Nonlocal Born energy of a trapped charge: a two-mode model

A charge q sits on a thin spherical shell of radius a inside a model gate oxide. ΔG is the electrostatic free energy of this shell in the oxide minus that of the same shell in vacuum. SI units are used. The oxide is linear, isotropic and homogeneous, and it fills all space, including the inside of the shell.

The response depends on the wavevector k. It has relative permittivity ε at k = 0 and ε* for k → ∞, with ε > ε* > 1, and a correlation length λ:

1 − 1/ε(k) = c₁ + c₂/(1 + λ²k²)
c₁ = 1 − 1/ε*,  c₂ = 1/ε* − 1/ε

Step 1. Free energy of the polarisation

Let the polarisation be the sum of a local part p₁ and a correlated part p₂. The displacement field D is fixed by the charge: it is zero inside the shell and q/(4πr²) outside. The model free energy is

F = (1/ε₀) ∫ d³r { −D·(p₁ + p₂) + p₁²/(2c₁) + [p₂² + λ²|∇p₂|²]/(2c₂) }

Here |∇p₂|² is the sum of the squares of all first derivatives of all components. In Fourier space the gradient term becomes λ²k²|p₂|², so each wavevector can be minimised separately:

p₁(k) = c₁ D(k),  p₂(k) = c₂ D(k)/(1 + λ²k²)

Their sum is [1 − 1/ε(k)] D(k), which is the stated response.

Step 2. Reduction to two amplitudes

Define a smoothed field Dₛ by Dₛ − λ²∇²Dₛ = D, so that Dₛ(k) = D(k)/(1 + λ²k²). The minimum then has the form p₁ = x₁D and p₂ = x₂Dₛ, with two numbers x₁ and x₂ that do not depend on k. Keeping these two modes therefore loses nothing.

Two integrals are needed:

W = ∫ d³r D²/(2ε₀) = q²/(8πε₀a)
gW = ∫ d³r D·Dₛ/(2ε₀)

The second defines the overlap g. Integration by parts turns ∫ [Dₛ² + λ²|∇Dₛ|²] d³r into ∫ D·Dₛ d³r, so the same g appears in the stiffness:

F = W [ −2x₁ + x₁²/c₁ + g(−2x₂ + x₂²/c₂) ]

Setting both derivatives to zero gives x₁ = c₁ and x₂ = c₂. Hence

ΔG = −W (c₁ + g c₂)

Step 3. The overlap g

By Gauss's law |D(k)|² = |ρ(k)|²/k², where ρ is the charge density. The overlap therefore contains

1/[k²(1 + λ²k²)] = 1/k² − 1/(k² + 1/λ²)

In real space this is (1 − e^(−s/λ))/(4πs) for two charge elements a distance s apart. For two random points on the shell, s has the probability density s/(2a²) between 0 and 2a. Averaging gives

g = a ∫₀²ᵃ ds [s/(2a²)] (1 − e^(−s/λ))/s = 1 − (λ/2a)(1 − e^(−2a/λ))

The result is

ΔG = −(q²/8πε₀a) { (1 − 1/ε*) + (1/ε* − 1/ε)[1 − (λ/2a)(1 − e^(−2a/λ))] }

Step 4. Comparison with the general statement

For any ε(k) in a linear, isotropic, homogeneous medium, ΔG = −∫ D·P d³r/(2ε₀), where P is the total polarisation. With ρ(k) = q sin(ka)/(ka) this becomes

ΔG = −(q²/4π²ε₀) ∫₀^∞ dk [sin(ka)/(ka)]² [1 − 1/ε(k)]

For the numbers, take one elementary charge and the assumed parameters ε* = 4, ε = 20 and λ = 0.5 nm, with three assumed radii. These give c₁ = 0.750 and c₂ = 0.200. In each line below, "integral" is the general expression with its c₂ part integrated numerically, and "local" is −W(1 − 1/ε).

a = 0.1 nm: g = 0.176; two modes −5.653 eV; integral −5.653 eV; local −6.840 eV
a = 0.2 nm: g = 0.312; two modes −2.924 eV; integral −2.924 eV; local −3.420 eV
a = 0.4 nm: g = 0.501; two modes −1.530 eV; integral −1.530 eV; local −1.710 eV

The two-mode minimum reproduces the general integral at each radius.

Step 5. Reading the result

For λ → 0, g → 1 and the Born energy with ε returns. For λ → ∞, g → 0 and the Born energy with ε* remains. Between these limits ΔG is less negative than the local value by W c₂(1 − g).

The two modes scale differently with radius. Halving a from 0.4 nm to 0.2 nm doubles the local-mode energy W c₁, but multiplies the correlated-mode energy W g c₂ by 1.24. As a → 0, g approaches a/λ, so the correlated part tends to the finite value −q²c₂/(8πε₀λ), which is −0.288 eV in this model. The correlation length has then replaced the radius as the length that sets this part of the energy.

The correlated-mode energy W g c₂ levels off as the shell shrinks, whereas its local counterpart W c₂ keeps growing as 1/a. Both magnitudes are plotted against a for ε* = 4, ε = 20 and λ = 0.5 nm, together with the limit q²c₂/(8πε₀λ). The curves nearly coincide for a much larger than λ, and the local line crosses the small-radius limit at a = λ.

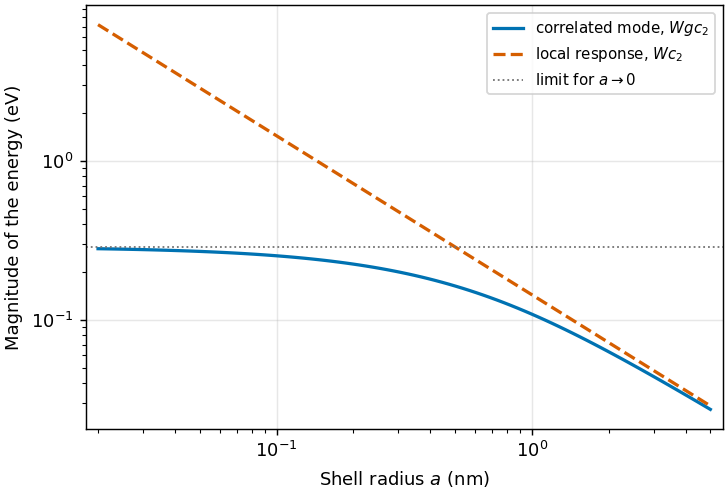

